BOND ANGLE OF INTERSTITIAL OXYGEN FROM THE ISOTOPE SHIFT OF ITS ANTISYMMETRIC STRETCH

1. The question

Model interstitial oxygen in silicon as one oxygen atom bonded to two silicon atoms. In the antisymmetric stretch one Si–O bond lengthens while the other shortens. Exchanging oxygen-16 for oxygen-18 changes the mass of the central atom and leaves the forces alone. The aim is to find the angle between the two bonds from the two frequencies, without knowing the stiffness of the bonds.

Stop and predict: would the isotope shift depend on the angle if the silicon atoms could not move at all? Keep your answer; section 6 settles it.

2. Premises and conventions

(a) The unit X–O–X is isolated: no outside force acts on its three atoms. Both end atoms have mass M, and the oxygen atom has mass m. For the interstitial, X is silicon, and the forces from the rest of the crystal are left out of the model.

(b) At equilibrium both bonds have length ℓ, and the apex angle between them is θ, with 0 < θ < π. The half angle is α = θ/2. The straight unit is treated as the limit θ → π.

(c) Displacements are small, so the potential energy is kept to second order.

(d) The potential energy does not depend on the isotope (Born–Oppenheimer approximation). The force constants and the equilibrium angle are therefore the same for both oxygen masses.

(e) The measured line positions are taken as harmonic frequencies. The angular frequency ω and the wavenumber ν are related by ω = 2πcν, so a ratio of wavenumbers is also a ratio of angular frequencies.

Put the oxygen atom at the origin, with x horizontal and z upward, and let the two bonds point downward to the right and to the left. The unit vectors from oxygen to the ends are

e₁ = (sin α, −cos α),  e₂ = (−sin α, −cos α).

Their scalar product is e₁·e₂ = cos²α − sin²α = cos θ, as it must be.

Let u₀, u₁, u₂ be the displacements of the oxygen atom, the right end and the left end. Displacements out of the plane of the unit change neither the bond lengths nor the angle to first order, so the in-plane components suffice.

3. From displacements to changes of shape

Stop and predict: which component of a relative displacement changes the length of a bond to first order?

It is the component along the bond. A perpendicular component enters the length at second order, by Pythagoras' theorem. The two length changes are therefore

δ₁ = e₁·(u₁ − u₀),  δ₂ = e₂·(u₂ − u₀).

A perpendicular displacement turns the bond instead. The unit vectors perpendicular to the bonds, pointing in the sense that opens the angle, are

p₁ = (cos α, sin α),  p₂ = (−cos α, sin α).

Each bond turns by its perpendicular relative displacement divided by ℓ, so the change of the apex angle is

φ = [p₁·(u₁ − u₀) + p₂·(u₂ − u₀)]/ℓ.

The energy of an isolated unit depends on its shape, and two lengths and one angle fix the shape of three atoms. The energy is thus a function of δ₁, δ₂ and φ. Its linear terms vanish at equilibrium.

Stop and predict: which quadratic terms survive if exchanging the two identical ends must leave the energy unchanged?

The exchange swaps δ₁ and δ₂ and keeps φ. The general quadratic form with this symmetry is

V = ½K(δ₁² + δ₂²) + K′δ₁δ₂ + ½Hφ² + gφ(δ₁ + δ₂).

Here K is the stiffness of one bond, K′ couples the two bonds, H is the bending constant and g couples bending to stretching. Define the derivatives

T₁ = ∂V/∂δ₁ = Kδ₁ + K′δ₂ + gφ,
T₂ = ∂V/∂δ₂ = Kδ₂ + K′δ₁ + gφ,
B = ∂V/∂φ = Hφ + g(δ₁ + δ₂).

T₁ and T₂ are the tensions in the bonds, and B is the bending moment.

4. The equations of motion

The force on an atom is minus the gradient of V with respect to its displacement. By the chain rule,

M ü₁ = −T₁e₁ − (B/ℓ)p₁,
M ü₂ = −T₂e₂ − (B/ℓ)p₂,
m ü₀ = T₁e₁ + T₂e₂ + (B/ℓ)(p₁ + p₂).

The three right-hand sides add to zero, which is momentum conservation for the isolated unit.

The antisymmetric stretch is described by the difference

q = δ₁ − δ₂.

Stop and predict: when you form the second time derivative of q, will the bending constants H and g remain?

Differentiate the definitions of δ₁ and δ₂ twice:

q̈ = e₁·ü₁ − e₂·ü₂ − (e₁ − e₂)·ü₀.

Take the end atoms first. Since e₁·p₁ = 0 and e₂·p₂ = 0, the bending moment drops out:

e₁·ü₁ − e₂·ü₂ = −(T₁ − T₂)/M.

Now take the oxygen atom. The vector e₁ − e₂ = (2 sin α, 0) is horizontal, while p₁ + p₂ = (0, 2 sin α) is vertical. Their scalar product vanishes, and the bending moment drops out again. What remains is

(e₁ − e₂)·ü₀ = (e₁ − e₂)·(T₁e₁ + T₂e₂)/m
= [T₁(1 − cos θ) − T₂(1 − cos θ)]/m
= (1 − cos θ)(T₁ − T₂)/m.

In the difference of the tensions the term gφ cancels:

T₁ − T₂ = (K − K′)(δ₁ − δ₂) = kq, with k = K − K′.

So neither H nor g remains. Collecting the pieces gives a closed equation for q:

q̈ = −k[1/M + (1 − cos θ)/m] q.

With 1 − cos θ = 2 sin²(θ/2), the angular frequency obeys

ω² = k[1/M + (2/m) sin²(θ/2)].  (A)

The constant k is the stretching constant for antisymmetric displacements. If the two bonds are not coupled, K′ = 0 and k is the stiffness of a single bond.

5. Is this a normal mode, and what moves?

A closed equation for q shows that q oscillates at one frequency. For the antisymmetric stretch alone to be a normal mode, the other two shape coordinates, δ₁ + δ₂ and φ, must also be able to stay at zero while q oscillates.

Stop and predict: can a nonzero q drive the symmetric stretch or the bend?

Look at what could drive them. The moment B contains φ and δ₁ + δ₂, but not q. The sum T₁ + T₂ = (K + K′)(δ₁ + δ₂) + 2gφ does not contain q either. For the symmetric stretch, the end atoms contribute −(T₁ + T₂)/M, and the tensions on the oxygen atom enter through

(e₁ + e₂)·(T₁e₁ + T₂e₂) = (1 + cos θ)(T₁ + T₂).

For the bend, the tensions enter through

(p₁ + p₂)·(T₁e₁ + T₂e₂) = −sin θ (T₁ + T₂).

All remaining terms are proportional to B. Hence q drives neither coordinate, and the motion with δ₁ + δ₂ = 0 and φ = 0 is a normal mode.

In this mode T₁ = kq/2 and T₂ = −kq/2, with B = 0. Every displacement obeys ü = −ω²u, so the equations of motion give the pattern

u₁ = [kq/(2Mω²)] e₁,
u₂ = −[kq/(2Mω²)] e₂,
u₀ = −[kq sin α/(mω²)] (1, 0).

Each silicon atom moves along its own bond, and the oxygen atom moves horizontally, parallel to the line joining the silicon atoms. When the right bond is long, q > 0 and the oxygen atom sits to the left.

This pattern offers a second route to (A). Insert it into q = e₁·u₁ − e₂·u₂ − (e₁ − e₂)·u₀:

q = kq/(Mω²) + 2kq sin²α/(mω²).

Division by q and multiplication by ω² returns (A). The route also explains the square of the sine. One factor sin α projects the bond tensions onto the direction in which the oxygen atom moves. The other projects its displacement back onto the bonds.

6. Two limits

Stop and predict: what does (A) become for a straight unit, and what for immovable ends?

For θ → π the sine tends to 1, and

ω² → k(1/M + 2/m).

This is the antisymmetric stretch of three atoms on a line: the central atom feels both bonds.

For M → ∞ at fixed θ,

ω² → (2k/m) sin²(θ/2).

The angle now multiplies the whole expression, as k does. In the ratio of two oxygen isotopes both factors cancel, and the squared frequency ratio is the inverse mass ratio for every angle. This answers the question of section 1: with immovable silicon atoms the relative isotope shift carries no information about the angle. The information comes from how the motion is shared between oxygen and silicon.

7. Eliminating the stiffness

Write m₁₆ and m₁₈ for the two oxygen masses, and define

s = sin²(θ/2),  R = (ω₁₆/ω₁₈)².

Apply (A) to each isotope, with the same k, M and θ:

R = (1/M + 2s/m₁₆)/(1/M + 2s/m₁₈).  (B)

The stiffness has cancelled. Before reading on, solve (B) for s.

Multiply by the denominator:

R/M + 2sR/m₁₈ = 1/M + 2s/m₁₆.

Collect the terms with s on one side:

(R − 1)/M = 2s(1/m₁₆ − R/m₁₈).

Divide, and then multiply numerator and denominator by m₁₆m₁₈:

s = m₁₆m₁₈(R − 1)/[2M(m₁₈ − R m₁₆)].  (C)

The apex angle follows from

θ = 2 arcsin √s.  (D)

Since θ/2 lies between 0 and π/2, where the sine is positive and increasing, (D) assigns one angle to each s between 0 and 1.

8. Which readings are admissible?

Stop and predict: does a wider angle make the frequency ratio larger or smaller?

Differentiate (B) by the quotient rule. In the numerator the terms proportional to s cancel, which leaves

dR/ds = (2/M)(1/m₁₆ − 1/m₁₈)/(1/M + 2s/m₁₈)².  (E)

Because m₁₆ < m₁₈, this is positive. A wider angle gives a larger ratio, and two different angles cannot give the same ratio. The ratio rises from R = 1 at s = 0 to its value for the straight unit at s = 1,

R_straight = m₁₈(m₁₆ + 2M)/[m₁₆(m₁₈ + 2M)].

For a pair of readings with R above R_straight, (C) gives no s between 0 and 1, and no real angle satisfies the model. At least one premise, or a reading, must then be rejected. This test should precede the use of (D).

9. What the ratio does not eliminate

The stiffness k has gone, but M has not. Rewrite (A) as

ω² = (k/M)(1 + 2Ms/m).

Stop and predict: would a measurement with a third oxygen isotope determine M and s separately?

It would not. As a function of m, the squared frequency contains two parameters, k/M and the product Ms. Two or more oxygen isotopes determine these two and no more. The end mass must be supplied, and in the isolated unit it is the mass of the silicon atom.

The effect of a small error δM follows directly. At fixed R the product Ms is fixed, so δs = −s δM/M. From s = (1 − cos θ)/2 we have δs = ½ sin θ δθ, and therefore

δθ = −(2s/sin θ) δM/M = −tan(θ/2) δM/M.  (F)

If the end mass is set too high, the inferred angle comes out too small.

10. How reading errors reach the angle

Abbreviate A₁₆ = 1/M + 2s/m₁₆ and A₁₈ = 1/M + 2s/m₁₈, so that R = A₁₆/A₁₈. Small errors in the two frequencies change the ratio by

δR = 2R(δω₁₆/ω₁₆ − δω₁₈/ω₁₈).

Stop and predict: at which angle will the conversion from δR to δθ become most delicate as the unit straightens?

Combine δθ = 2δs/sin θ with δs = δR/(dR/ds) from (E), and use RA₁₈ = A₁₆. The result is

δθ = S(δω₁₆/ω₁₆ − δω₁₈/ω₁₈),
S = 2M A₁₆A₁₈/[sin θ (1/m₁₆ − 1/m₁₈)].  (G)

As θ → π the numerator stays finite while sin θ tends to zero, so S grows without bound. The reason is geometrical: near the straight unit, sin²(θ/2) has its maximum, and a change of angle alters the frequency at second order. In that region it is safer to insert the extreme readings into (C) and (D) than to rely on the first-order formula (G). Because θ increases with R, the smallest and largest admissible ratios give the ends of the angle interval.

11. Numerical illustration: oxygen-16 and oxygen-18 in silicon

Take a model Si–O–Si unit with silicon-28 at both ends. The masses are M = 27.9769 amu, m₁₆ = 15.9949 amu and m₁₈ = 17.9992 amu. The two line positions are made-up readings for this exercise: ν₁₆ = 1100.0 cm⁻¹ and ν₁₈ = 1052.0 cm⁻¹, each with an error of at most 0.1 cm⁻¹. The resulting angle belongs to the model with these readings.

Step 1: form the squared ratio.

R = (ν₁₆/ν₁₈)² = 1.09334

Step 2: test whether an angle exists. The straight unit would give

R_straight = 1.09481.

The measured ratio lies below this value and above 1, so the readings are admissible.

Before the next step, predict whether s will be closer to 0 or to 1.

Step 3: insert R into (C).

s = 0.9391

The value is closer to 1: the unit is nearer to straight than to folded.

Step 4: apply (D).

θ = 2 arcsin √s = 151.4°

Step 5: find the interval allowed by the reading errors. The smallest ratio combines the lowest ν₁₆ with the highest ν₁₈, and the largest ratio combines the highest ν₁₆ with the lowest ν₁₈. Both ratios lie below R_straight. Formulas (C) and (D) give

147.8° ≤ θ ≤ 155.6°.

The factor in (G) is S = 361, with θ in radians. It shows how strongly the angle magnifies a relative error in the frequencies.

The curve of R against θ flattens towards the straight unit, so the narrow band of ratios allowed by the reading errors opens into an interval of several degrees. The curve is (B) with the masses held at M = 27.9769 amu, m₁₆ = 15.9949 amu and m₁₈ = 17.9992 amu. The horizontal lines mark the smallest and largest ratios of step 5, and the vertical lines mark the angles that belong to them.

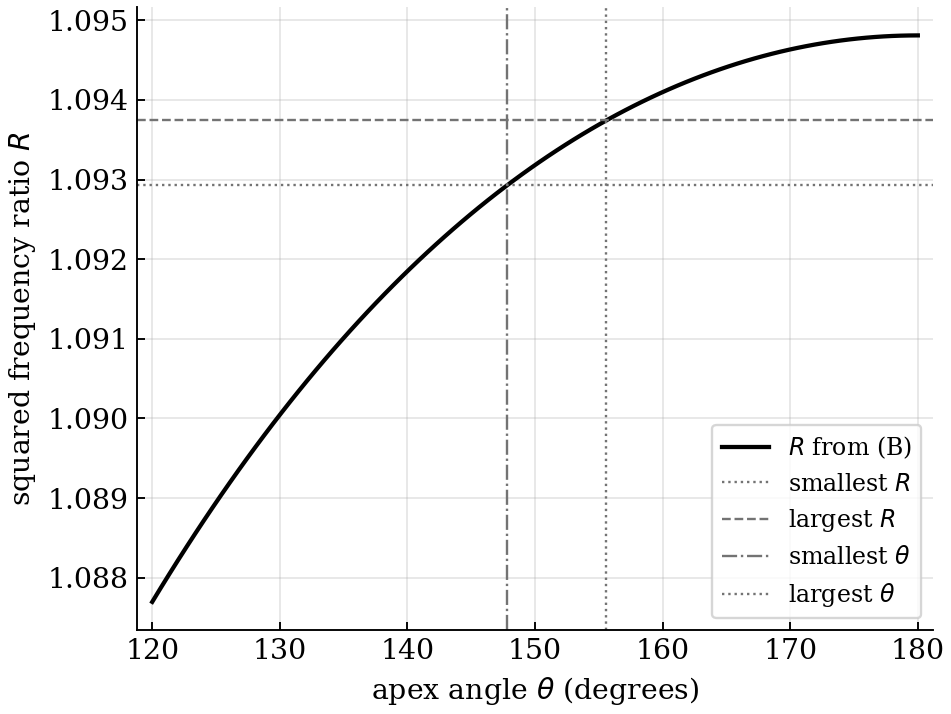

Step 6: recover the stiffness, which was not needed for the angle. From (A) with ω₁₆ = 2πcν₁₆,

k = ω₁₆²/(1/M + 2s/m₁₆) = 465 N/m.

With the same k and θ, (A) returns the oxygen-18 reading of 1052.0 cm⁻¹. For these two readings, the isolated Si–O–Si model therefore has an apex angle of 151.4°.